\section*{The star--triangle transformation: limits, crossovers and critical points}

\subsection*{Model and dimensions}

A magnetic monolayer is modelled by spins $s_i=\pm1$ on a honeycomb lattice, with nearest-neighbour exchange energy $J$ and no applied field. With each bond counted once,
\begin{equation}
H=-J\sum_{\langle ij\rangle}s_is_j,\qquad
Z=\sum_{\{s\}}\exp\Bigl(K\sum_{\langle ij\rangle}s_is_j\Bigr),\qquad
K=\frac{J}{k_BT}.
\end{equation}
The same definitions hold on the triangular and kagome lattices, whose dimensionless couplings we call $L$ and $Q$. For each lattice, $\phi$ is the limit of $\ln Z$ per site as the lattice grows in both directions, so that boundary terms drop out. A critical point is a coupling at which $\phi$ is not analytic.

\begin{quote}
\textbf{Predict.} How can the critical temperature depend on $J$ and on the lattice spacing? Does the sign of $J$ matter?
\end{quote}

The spacing does not appear in $H$, and $J$ and $T$ enter $Z$ through the single ratio $K$. Hence
\begin{equation}\label{eq:dim}
k_BT_c=\frac{J}{K_c},
\end{equation}
where $K_c$ is a pure number fixed by the way the sites are connected. Every honeycomb bond joins two different sublattices. Reversing all spins on one sublattice turns $K$ into $-K$ and leaves the sum over states unchanged, so an antiferromagnetic honeycomb layer has the $T_c$ of the ferromagnet with the same $|J|$. From here on all couplings are positive.

\subsection*{Summing out a three-fold site}

Take $2N$ honeycomb sites. Each spin $s_0$ of one sublattice is the centre of a star with three outer spins $s_1,s_2,s_3$. No two centres are neighbours, so each can be summed separately.

\begin{quote}
\textbf{Predict.} How many constants are needed to represent the sum over $s_0$ for all eight states of the outer spins?
\end{quote}

The sum is unchanged by permuting the outer spins or reversing all three. This leaves two classes of states: all three agree, or one dissents. Two constants therefore suffice:
\begin{equation}
2\cosh[K(s_1+s_2+s_3)]=A\,e^{L(s_1s_2+s_2s_3+s_3s_1)}.
\end{equation}
The two classes give $2\cosh3K=Ae^{3L}$ and $2\cosh K=Ae^{-L}$. Dividing, and using $\cosh3K=(2\cosh2K-1)\cosh K$, we obtain
\begin{equation}\label{eq:st}
e^{4L}=2\cosh2K-1,\qquad A(K)=2\,(\cosh3K\,\cosh^3K)^{1/4}.
\end{equation}
The remaining $N$ spins form a triangular lattice, each of whose $3N$ bonds comes from one star. Thus
\begin{equation}\label{eq:phist}
2\phi_{\rm hon}(K)=\phi_{\rm tri}(L)+\ln A(K).
\end{equation}

\subsection*{Weak and strong coupling}

\begin{quote}
\textbf{Predict.} Which power of $K$ starts the expansion of $L$ at high temperature? What is $L/K$ at low temperature?
\end{quote}

For $K\ll1$, the right side of the first relation in \eqref{eq:st} is $1+4\,(K^2+\frac13K^4+\dots)$. Expanding its logarithm gives
\begin{equation}\label{eq:weak}
L=K^2-\frac53K^4+O(K^6).
\end{equation}
The leading power counts the two bonds on the path from one outer spin to another.

For $K\gg1$, write $e^{4L}=e^{2K}(1-e^{-2K}+e^{-4K})$. Then
\begin{equation}\label{eq:strong}
L=\frac K2-\frac14e^{-2K}+O(e^{-4K}).
\end{equation}
In this limit the centre follows the majority. A dissenting spin breaks one bond of the star, of strength $K$, or two bonds of the triangle, each of strength $L$. Equating the costs explains the factor $\frac12$. The correction comes from the state in which the centre follows the dissenter and breaks one more bond.

The effective exchange energy $J_{\rm eff}=k_BTL$ therefore tends to $J/2$ at low temperature and falls as $J^2/(k_BT)$ at high temperature. The leading forms $K^2$ and $K/2$ meet at $K=\frac12$, which defines a crossover temperature $T_\times=2J/k_B$. A second mark of the crossover follows from the derivatives of \eqref{eq:st}:
\begin{equation}\label{eq:slope}
\frac{dL}{dK}=\frac{\sinh2K}{2\cosh2K-1},\qquad
\frac{d^2L}{dK^2}=\frac{2\,(2-\cosh2K)}{(2\cosh2K-1)^2}.
\end{equation}
The slope rises from zero, peaks at $1/\sqrt3$ where $\cosh2K=2$, and then falls towards $\frac12$.

\subsection*{Duality fixes the critical points}

Equation \eqref{eq:phist} relates two unknown functions, so a second relation is needed. Write each bond factor as $e^{Ks_is_j}=\cosh K\,(1+s_is_j\tanh K)$ and expand the product. A term survives the spin sum when an even number of its bonds meets at every site, that is, when its bonds form closed polygons. If $G(v)$ is the sum over polygon configurations with weight $v$ per bond,
\begin{equation}
Z_{\rm hon}(K)=2^{2N}(\cosh K)^{3N}\,G(\tanh K).
\end{equation}
Now place spins at the centres of the hexagons, forming a triangular lattice with coupling $K^*$. Its domain walls are the same polygons, and each wall segment has weight $e^{-2K^*}$. Up to boundary terms, $Z_{\rm tri}(K^*)=2e^{3NK^*}G(e^{-2K^*})$. Matching the arguments of $G$ gives the Kramers--Wannier duality
\begin{equation}\label{eq:dual}
e^{-2K^*}=\tanh K,\qquad
2\phi_{\rm hon}(K)=\phi_{\rm tri}(K^*)+\frac12\ln(2\sinh^32K).
\end{equation}

\begin{quote}
\textbf{Predict.} One honeycomb lattice now corresponds to two triangular lattices. As $K$ grows, $L$ rises and $K^*$ falls. Where must the transition lie?
\end{quote}

We take as a premise that $\phi_{\rm tri}$ has a single singular point at finite positive coupling. The added terms in \eqref{eq:phist} and \eqref{eq:dual} are analytic for $K>0$, and both maps are analytic with nonzero slope. A singularity of $\phi_{\rm hon}$ thus makes both $L$ and $K^*$ singular points of $\phi_{\rm tri}$, and the premise forces $L=K^*$. Since $e^{4L}-1=4\sinh^2K$ and $e^{4K^*}-1=1/\sinh^2K$,
\begin{equation}
(e^{4L}-1)(e^{4K^*}-1)=4.
\end{equation}
At $L=K^*$ the two factors are equal, and with \eqref{eq:st},
\begin{equation}\label{eq:tri}
e^{4L_c}=3,\qquad L_c=\frac14\ln3=0.2747,
\end{equation}
\begin{equation}\label{eq:hon}
\cosh2K_c=2,\qquad K_c=\frac12\ln(2+\sqrt3)=0.6585.
\end{equation}
By \eqref{eq:slope}, the honeycomb critical point coincides with the inflection point of $L(K)$. It lies in the crossover, where both leading forms overestimate $L_c$: they give $K_c^2=0.434$ and $K_c/2=0.329$.

The rising curve $L(K)$ crosses the falling dual coupling $K^*(K)$ just once, at $K_c=0.6585$, where both equal $L_c=0.2747$. The plot also shows the leading forms $K^2$ and $K/2$, which $L$ approaches from below at weak and at strong coupling, respectively. They meet at $K=\frac12$, a little on the weak-coupling side of the transition.

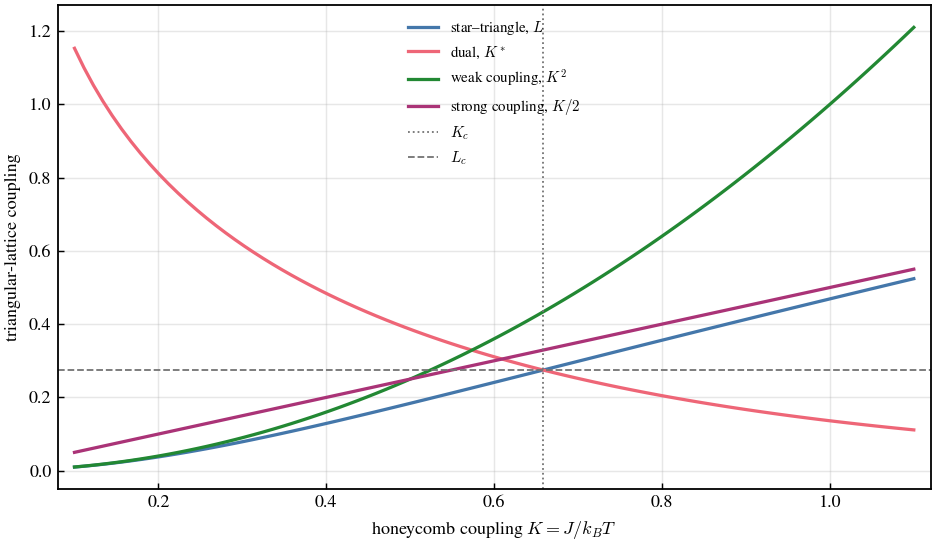

\subsection*{Decoration gives the kagome lattice}

Replace each honeycomb bond by a new spin $\sigma$, coupled with strength $D$ to the spins at both ends. Summing out $\sigma$ gives
\begin{equation}
2\cosh[D(s_1+s_2)]=B\,e^{Ks_1s_2},\qquad
e^{2K}=\cosh2D,\qquad B=2\sqrt{\cosh2D},
\end{equation}
as the cases $s_1=s_2$ and $s_1=-s_2$ show. This restores the honeycomb lattice.

Alternatively, keep the $3N$ new spins and sum out the $2N$ original ones. Each original spin is the centre of a star, and the resulting triangles share corners: they form the kagome lattice. Equation \eqref{eq:st} gives its coupling as $e^{4Q}=2\cosh2D-1$. Both routes evaluate the same partition function, so
\begin{equation}\label{eq:kag}
B^{3N}Z_{\rm hon}(K)=A(D)^{2N}Z_{\rm kag}(Q),\qquad e^{4Q}=2e^{2K}-1.
\end{equation}
The prefactors are analytic for $D>0$. Inserting $e^{2K_c}=2+\sqrt3$ therefore locates the kagome transition:
\begin{equation}\label{eq:kagc}
e^{4Q_c}=3+2\sqrt3,\qquad Q_c=0.4666.
\end{equation}

\begin{quote}
\textbf{Predict.} Is $Q$ quadratic in small $K$, as $L$ was?
\end{quote}

It is linear, because both $K$ and $Q$ arise from paths of two $D$ bonds and both start as $D^2$. Expanding $e^{4Q}=1+4\,(K+K^2+\dots)$ for small $K$, and $e^{4Q}=2e^{2K}(1-\frac12e^{-2K})$ for large $K$, gives
\begin{equation}
Q=K-K^2+O(K^3),\qquad
Q=\frac K2+\frac{\ln2}{4}-\frac18e^{-2K}+O(e^{-4K}).
\end{equation}
The two straight asymptotes meet at $K=\frac12\ln2=0.347$, so the transition lies on the strong-coupling side of this crossover.

Near the transition the small parameter is $\delta=K-K_c$. Taylor expansion of \eqref{eq:st} and \eqref{eq:kag} gives
\begin{equation}
L-L_c=\frac{\delta}{\sqrt3}+O(\delta^3),\qquad
Q-Q_c=\frac{\delta}{\sqrt3}-\frac{2-\sqrt3}{3}\,\delta^2+O(\delta^3).
\end{equation}
Both maps are linear to leading order. A leading singular term of the form $|\delta|^\lambda$ or $\delta^2\ln|\delta|$ in $\phi_{\rm hon}$ therefore appears on the other two lattices with the same form and exponent, and with a rescaled amplitude.

\subsection*{A second parameter: unequal bonds}

Give the honeycomb bonds of one direction the exchange $rJ$, with $r>0$, and put $K'=rK$. Dimensional analysis now gives $k_BT_c=J/K_c(r)$, with a function $K_c(r)$ to be found.

Let $s_3$ be the spin attached by $K'$. The triangle has a coupling $L'$ between $s_1$ and $s_2$, and $L$ on its other two sides. The three classes of states give $2\cosh(K+K\pm K')=Ae^{L'\pm2L}$ and $2\cosh K'=Ae^{-L'}$, with a new constant $A$. In terms of $p=\sinh2K\tanh K'$, the solution is
\begin{equation}
e^{4L}=\frac{\cosh2K+p}{\cosh2K-p},\qquad
e^{4L'}=1+\frac{p^2}{\sinh^2K'}.
\end{equation}
Duality, applied bond by bond, gives
\begin{equation}
e^{4K^*}=\frac{\cosh2K+1}{\cosh2K-1},\qquad
e^{4K'^*}=1+\frac{1}{\sinh^2K'}.
\end{equation}

\begin{quote}
\textbf{Predict.} Compare the two pairs of formulas. Which value of $p$ is critical?
\end{quote}

For $p>1$ both star--triangle couplings exceed their dual partners, and for $p<1$ both fall short. We extend the earlier premise: the singular points of this triangular lattice form one curve separating weak from strong coupling, and raising both couplings, or lowering both, leads off that curve. The two images can then lie on it together just when $p=1$:
\begin{equation}\label{eq:aniso}
\sinh2K_c\,\tanh rK_c=1.
\end{equation}
The left side increases from zero to infinity with $K_c$, so there is one root for each $r$. At $r=1$ it equals $\cosh2K_c-1$, and \eqref{eq:hon} is recovered. Logarithmic differentiation at that point gives $2\,(3\,dK_c+K_c\,dr)/\sqrt3=0$, or
\begin{equation}
\frac{T_c(r)}{T_c(1)}=1+\frac{r-1}{3}+O\bigl((r-1)^2\bigr).
\end{equation}
To first order, $T_c$ follows the mean exchange $(2+r)J/3$ of the three bonds.

\begin{quote}
\textbf{Predict.} Does $T_c$ keep growing as $r\to\infty$? Does it vanish as a power of $r$ when $r\to0$?
\end{quote}

\paragraph{Large $r$.} Each strong bond locks two spins into one unit with four neighbours, and the units form a square lattice. Equation \eqref{eq:aniso} becomes $\sinh2K_{\rm sq}=1$, so $K_{\rm sq}=\frac12\ln(1+\sqrt2)$ and $T_c$ saturates. For the correction, write $\sinh2K_c=\coth rK_c\simeq1+2e^{-2rK_{\rm sq}}$. The slope of $\sinh2K$ at $K_{\rm sq}$ is $2\sqrt2$, which gives
\begin{equation}\label{eq:larger}
K_c\simeq K_{\rm sq}+\frac{(1+\sqrt2)^{-r}}{\sqrt2}.
\end{equation}

\paragraph{Small $r$.} The layer separates into weakly coupled zigzag chains. Equation \eqref{eq:aniso} requires $K_c\to\infty$, and hence $rK_c\to0$. Expanding both factors,
\begin{equation}
\frac{rK_c}{2}\,e^{2K_c}\,\bigl(1-e^{-4K_c}\bigr)\Bigl(1-\frac{r^2K_c^2}{3}+\dots\Bigr)=1.
\end{equation}
The leading solution $K_w$ obeys $e^{-2K_w}=rK_w/2$, so $K_w=\frac12W(4/r)$, where the Lambert function $W(x)$ is the positive root of $We^W=x$. The two brackets then multiply to $1-(\frac14+\frac13)r^2K_w^2$ at this order. A shift $\Delta K$ changes $\ln(Ke^{2K})$ by $(2+1/K_w)\Delta K$, and compensating the brackets gives
\begin{equation}\label{eq:smallr}
K_c\simeq K_w+\frac{7}{12}\,\frac{r^2K_w^2}{2+1/K_w}.
\end{equation}
Since $W=\ln(4/r)-\ln W$, the ratio $W/\ln(4/r)$ tends to 1. Thus $k_BT_c\sim2J/\ln(4/r)$, which vanishes more slowly than any positive power of $r$.

The chain and square-lattice regimes cross over where $K_w=K_{\rm sq}$, at
\begin{equation}
r_\times=\frac{2(\sqrt2-1)}{K_{\rm sq}}=1.88.
\end{equation}

\subsection*{Numbers for a model layer}

Assume an exchange energy $J=5$~meV. All temperatures and energies below belong to this model. The temperature scale is $J/k_B=58.0$~K. With equal bonds, the honeycomb layer has $T_c=88.1$~K, below the crossover at $T_\times=116$~K.

At 300~K the coupling is $K=0.193$, and \eqref{eq:st} gives $J_{\rm eff}=0.912$~meV, against 0.907~meV from the two terms of \eqref{eq:weak}. At 30~K the coupling is $K=1.93$, and $J_{\rm eff}=2.4866$~meV, against 2.4865~meV from the two terms of \eqref{eq:strong}.

For unequal bonds, the table compares the root of \eqref{eq:aniso} with its two expansions.

\begin{center}
\begin{tabular}{ccccc}
$r$ & $K_c$ & small $r$, \eqref{eq:smallr} & large $r$, \eqref{eq:larger} & $T_c$ (K)\\
\hline
0.01 & 2.2450 & 2.2450 & -- & 25.8\\
0.1 & 1.3523 & 1.3523 & -- & 42.9\\
1 & 0.6585 & 0.6586 & 0.7336 & 88.1\\
3 & 0.4812 & -- & 0.4909 & 121\\
10 & 0.4408 & -- & 0.4408 & 132
\end{tabular}
\end{center}

At $r=0.01$ the layer retains a fraction 0.29 of its equal-bond critical temperature. Strengthening the same bonds without bound raises $T_c$ by a factor that tends to 1.49.

\begin{quote}
\textbf{Predict.} Reversing one spin of an aligned lattice with $z$ neighbours per site costs $2zJ$. Does this energy alone fix $T_c$?
\end{quote}

Equation \eqref{eq:dim}, with the critical couplings \eqref{eq:hon}, \eqref{eq:kagc}, $K_{\rm sq}$ and \eqref{eq:tri}, gives the following values for the same $J$ on every bond.

\begin{center}
\begin{tabular}{lcccc}
Lattice & $z$ & critical coupling & $k_BT_c/(zJ)$ & $T_c$ (K)\\
\hline
honeycomb & 3 & 0.6585 & 0.506 & 88.1\\
kagome & 4 & 0.4666 & 0.536 & 124\\
square & 4 & 0.4407 & 0.567 & 132\\
triangular & 6 & 0.2747 & 0.607 & 211
\end{tabular}
\end{center}

The ratio $k_BT_c/(zJ)$ increases down the table, so $T_c$ is not proportional to $zJ$. The kagome and square lattices share $z=4$, yet the kagome $T_c$ is lower by 5.5 percent. The critical temperature therefore depends on how the neighbours are connected as well as on their number.